Three model atoms have masses of 1, 2 and 4 u. Vector $v_1$ ends on atom 1 and starts a fraction $\alpha$ of the way from atom 3 to atom 2; $v_2$ mirrors it with $\beta$. With $\nabla_i$ the gradient with respect to $v_i$, the kinetic operator couples the vectors through $-\hbar^2G_{12}\,\nabla_1\cdot\nabla_2$, where

$$G_{12}=\frac{(1-\alpha)(1-\beta)}{m_3}-\frac{\beta}{m_1}-\frac{\alpha}{m_2}.$$

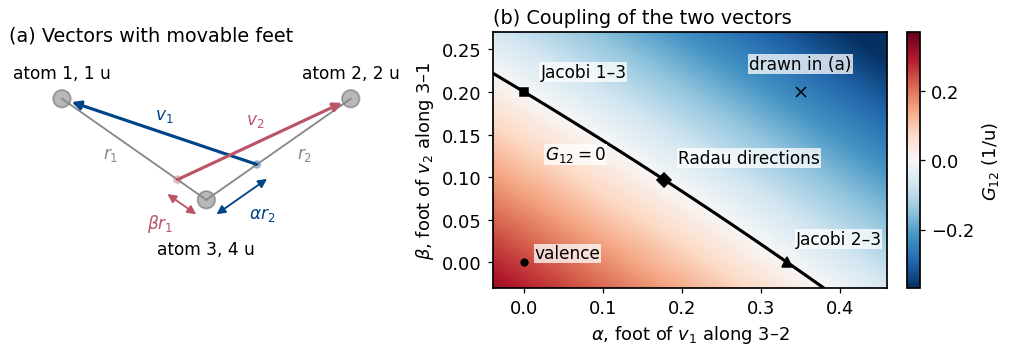

**Dot, (b).** Both feet sit on atom 3. Only the positive term survives: $1/m_3=0.25\ \mathrm{u^{-1}}$.

**Square, (b).** Read its height: it equals $m_1/(m_1+m_3)$, so $v_2$ starts at the centre of mass of atoms 1 and 3. Atom 1, at the tip of $v_1$ but the foot end of $v_2$, now cancels atom 3's contribution.

**Cross, (b).** Keep the square's $\beta$ and slide right. Along this row $G_{12}=-0.7\,\alpha\ \mathrm{u^{-1}}$. Insert the cross's $\alpha$: the coupling is almost as strong as at the dot, with its sign reversed. Moving the second foot too has overcompensated.

**Diamond, (b).** Radau vectors share these directions but differ in length. Rescaling only multiplies $G_{12}$, so zero stays zero.

**Black curve, (b).** One condition on two feet leaves a continuous family. For zero angular momentum, every member removes the kinetic cross derivatives; the potential may still couple the coordinates.